# Does the HOMO alone fix the superdelocalisability at the centre of an acene?

**Question.** I treat naphthalene, anthracene, tetracene and pentacene in simple Hückel theory: one $\alpha$ for all carbons, one $\beta<0$ for all bonds, no overlap. An electrophile brings one empty orbital at energy $\alpha$, which couples with matrix element $\gamma$ to a single carbon $r$ in the middle of the molecule: C1 of naphthalene, C9 of anthracene, C5 of tetracene, C6 of pentacene. My assumed parameters are $\beta=$ −2.5 eV and $\gamma=$ 0.25 eV.

1. What is the stabilisation to second order in $\gamma$?
2. Would a nucleophile or a radical with its orbital at $\alpha$ give another value?
3. The HOMO approaches $\alpha$ along the series. Does its term alone then give the whole answer for long acenes?

---

**Answer.** For pentacene the stabilisation is 44.9 meV, and it is the same for all three reagents. The HOMO supplies 71.6 % of it. For long acenes with an odd number of rings this share tends to $8/\pi^2$, not to 1.

## The second-order energy

Write the orbital energies as $e_j=\alpha+m_j\beta$, so that occupied orbitals have $m_j>0$, and let $c_{rj}$ be the normalised real coefficients. Orbital $j$ couples to the reagent orbital by $c_{rj}\gamma$. For $|c_{rj}\gamma|\ll |m_j\beta|$, each electron in an occupied orbital changes its energy by

$$\frac{c_{rj}^2\gamma^2}{e_j-\alpha}=-\frac{c_{rj}^2\gamma^2}{m_j|\beta|}.$$

With two electrons per orbital, the stabilisation is

$$\Delta E=\frac{\gamma^2}{|\beta|}S_r,\qquad S_r=2\sum_j^{\text{occ}}\frac{c_{rj}^2}{m_j}.$$

$S_r$ is the superdelocalisability, a pure number.

Now put $n$ electrons in the reagent orbital. The occupied orbitals push it up and the empty ones push it down, so $S_r$ is replaced by

$$(2-n)\sum_j^{\text{occ}}\frac{c_{rj}^2}{m_j}+n\sum_j^{\text{empty}}\frac{c_{rj}^2}{|m_j|}.$$

Here $n=0,1,2$ stands for an electrophile, a radical and a nucleophile. Acenes are even alternant hydrocarbons, so by the pairing theorem each orbital at $m_j$ has a partner at $-m_j$ with the same $c_{rj}^2$. The two sums are equal, and all three reagents give the same $S_r$. This answers part 2.

## Orbitals of an acene with N rings

Split the molecule along its long axis into two zigzag chains of $2N+1$ carbons. Bonds between the chains join the odd-numbered sites. The even site $2p$ belongs to ring $p$ and is the kind of carbon attacked here.

Orbitals are even ($\sigma=+1$) or odd ($\sigma=-1$) under exchange of the chains. Let $a_p$ be the coefficient on site $2p-1$ and $b_p$ that on site $2p$, with $b_0=b_{N+1}=0$. The Hückel equations are

$$m\,b_p=a_p+a_{p+1},\qquad (m-\sigma)\,a_p=b_{p-1}+b_p.$$

Eliminating $a_p$ gives $m(m-\sigma)b_p=b_{p-1}+2b_p+b_{p+1}$. With $M=N+1$, its solutions are $b_p\propto\sin(pk\pi/M)$ for $k=1,\dots,N$, where

$$m(m-\sigma)=u_k=4\cos^2\frac{k\pi}{2M}.$$

The remaining orbitals have $m=\sigma$ and all $b_p=0$, so they do not contribute. With $R_k=\sqrt{1+4u_k}$ the positive roots are $m=(R_k+\sigma)/2$. Normalising over both chains gives

$$c_r^2=\frac{R_k-\sigma}{2MR_k}\sin^2\frac{pk\pi}{M}.$$

Adding $2c_r^2/m$ for both values of $\sigma$, with $R_k^2-1=4u_k$, yields

$$S_r=\frac{2}{M}\sum_{k=1}^{N}\sin^2\!\left(\frac{pk\pi}{M}\right)\frac{1+2u_k}{u_kR_k}.$$

For $N\ge2$ the HOMO is the orbital with $k=N$, $\sigma=-1$:

$$m_H=\frac{R_N-1}{2},\qquad c_{rH}^2=\frac{R_N+1}{2MR_N}\sin^2\frac{pN\pi}{M}.$$

## Numbers

For pentacene $M=6$ and $p=3$, so the terms with even $k$ vanish. Those with $k=1,3,5$ are 0.189, 0.278 and 1.33, and they add up to $S_r=$ 1.79. Hence

$\Delta E$ = (0.25 eV)² × 1.79 / (2.5 eV) = 44.9 meV.

The other molecules follow with $p=1$ for naphthalene and $p=2$ for anthracene and tetracene.

| Molecule, site | $m_H$ | $c_{rH}^2$ | $2c_{rH}^2/m_H$ | $S_r$ | HOMO share | $\Delta E$ (meV) |
|---|---|---|---|---|---|---|
| naphthalene, C1 | 0.618 | 0.181 | 0.585 | 0.994 | 0.589 | 24.9 |
| anthracene, C9 | 0.414 | 0.193 | 0.934 | 1.31 | 0.711 | 32.8 |
| tetracene, C5 | 0.295 | 0.147 | 0.999 | 1.50 | 0.664 | 37.6 |
| pentacene, C6 | 0.220 | 0.141 | 1.29 | 1.79 | 0.716 | 44.9 |

As a check on the second-order step, diagonalising the Hückel matrix of pentacene together with the reagent orbital, at the same $\beta$ and $\gamma$, gives 44.3 meV.

The coupling $\gamma$ is varied in the figure, which shows the stabilisation of pentacene attacked at C6, with $\beta$ fixed at −2.5 eV. As $\gamma$ grows, the full diagonalisation falls increasingly below the second-order sum over all occupied orbitals. The HOMO term alone lies lower still over the whole plotted range of non-zero $\gamma$.

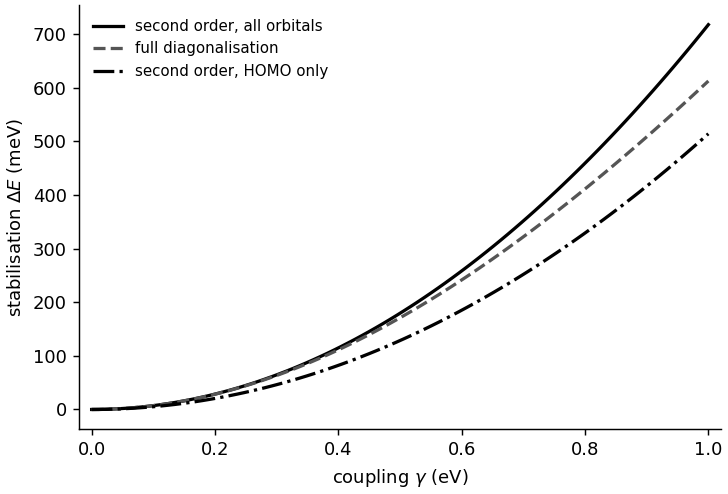

## When the HOMO term is enough

Pairing and normalisation give $\sum_j^{\text{occ}}c_{rj}^2=1/2$. If $m_{H-1}$ belongs to the next occupied orbital below the HOMO, everything except the HOMO term obeys

$$0\le S_r-\frac{2c_{rH}^2}{m_H}\le\frac{1-2c_{rH}^2}{m_{H-1}}.$$

So if $m_H\to0$ while $c_{rH}^2$ and $m_{H-1}$ both stay above fixed positive bounds, the ratio of $S_r$ to $2c_{rH}^2/m_H$ tends to 1. This is the frontier-density limit: at a given small $m_H$, the HOMO density then ranks the sites.

Lengthening an acene breaks both conditions, since $c_{rH}^2\le 1/M$ and the levels with $\sigma=-1$ and $k=N-1,N-2,\dots$ also approach zero. Take $N$ odd and the exact centre, $p=M/2$. Then $\sin^2(pk\pi/M)$ is 1 for odd $k$ and 0 for even $k$.

The function $\cos Mx$ is proportional to the product of $\sin(x-q\pi/2M)$ over odd $q$ from 1 to $2M-1$. Taking minus the second derivative of its logarithm at $x=0$ gives

$$\sum_{q\ \text{odd}}^{2M-1}\frac{1}{\sin^2(q\pi/2M)}=M^2.$$

With $q=M-k$ we have $u_k=4\sin^2(q\pi/2M)$, and $q$ runs over half of that sum, so $\sum_{k\ \text{odd}}1/u_k=M^2/8$. Next, split

$$\frac{1+2u}{u\sqrt{1+4u}}=\frac1u+g(u),\qquad 0\le g(u)\le2.$$

The lower bound follows from $(1+2u)^2\ge1+4u$, the upper one from $\sqrt{1+4u}\ge1$. There are $M/2$ odd values of $k$, hence

$$\frac M4\le S_r\le\frac M4+2.$$

For the HOMO term, $u_N=4\sin^2(\pi/2M)\to\pi^2/M^2$ and $R_N\to1$, so

$$\frac{2c_{rH}^2}{m_H}=\frac{(R_N+1)^2}{2MR_Nu_N}\;\longrightarrow\;\frac{2M}{\pi^2}.$$

The HOMO share therefore tends to

$$\frac{2M/\pi^2}{M/4}=\frac{8}{\pi^2},$$

which is 0.811. Both $S_r$ and its HOMO term grow in proportion to $M$, and the orbitals below the HOMO keep a finite part of the sum. For part 3 the answer is no: in this series $m_H\to0$ does not suffice, and the sum over all occupied orbitals is needed.